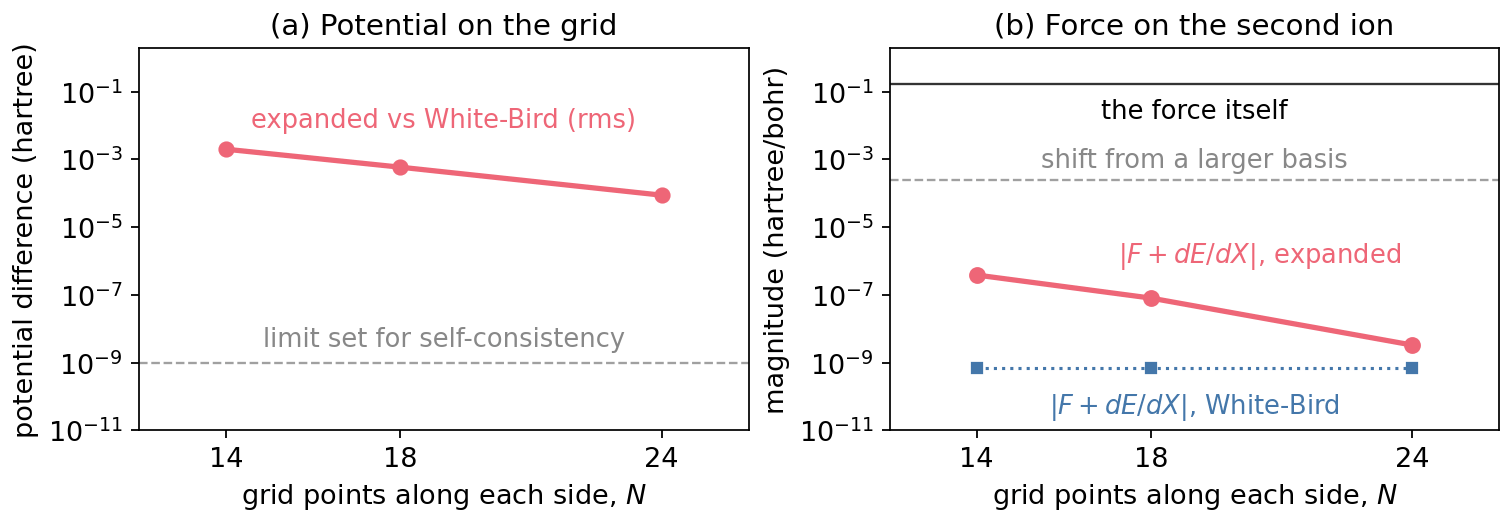

Two ions share two electrons in a density-functional model with a gradient-dependent exchange energy, summed on a grid of $N^3$ points. $F$ is the force on the second ion, $X$ its coordinate and $E$ the computed energy, so $F+dE/dX$ should vanish. The White-Bird potential is the exact derivative of the grid sum; the expanded one comes from the continuum formula. The slope $dE/dX$ was taken from energies at four small displacements of the ion.

**Task.** From shape alone, decide which series of points in panel (b) shows a grid effect and which shows something else. Then decide what to improve first at $N=14$ if you want a more accurate force: the potential or the basis.

**Reasoning.** Start with panel (a). The mismatch between the potentials falls by more than a decade from the coarsest grid to the finest. A force error caused by it should shrink too, and the salmon points in (b) do, by about two decades. The blue squares ignore the grid, so their origin must lie elsewhere. The finite displacements are the natural suspect: the four-point slope has an error proportional to the fourth power of the step. Halving the step should then lower the blue line by a factor of 16. If it stayed put, suspect another cause, such as incomplete self-consistency.

For the second decision, compare the leftmost salmon point with the dashed line above it. Nearly three decades separate them, so the basis comes first. Even its shift is small beside the force itself: take the ratio of the two horizontal lines.

The ranking changes if the aim is to conserve energy as the ions move. In a fixed basis, a force can be wrong by the dashed amount and still match the slope of its own energy exactly. Only $F+dE/dX$ then produces drift, and the salmon points matter after all. Their low position belongs to this smooth model, where contributions to the force error partly cancel; it is no general bound.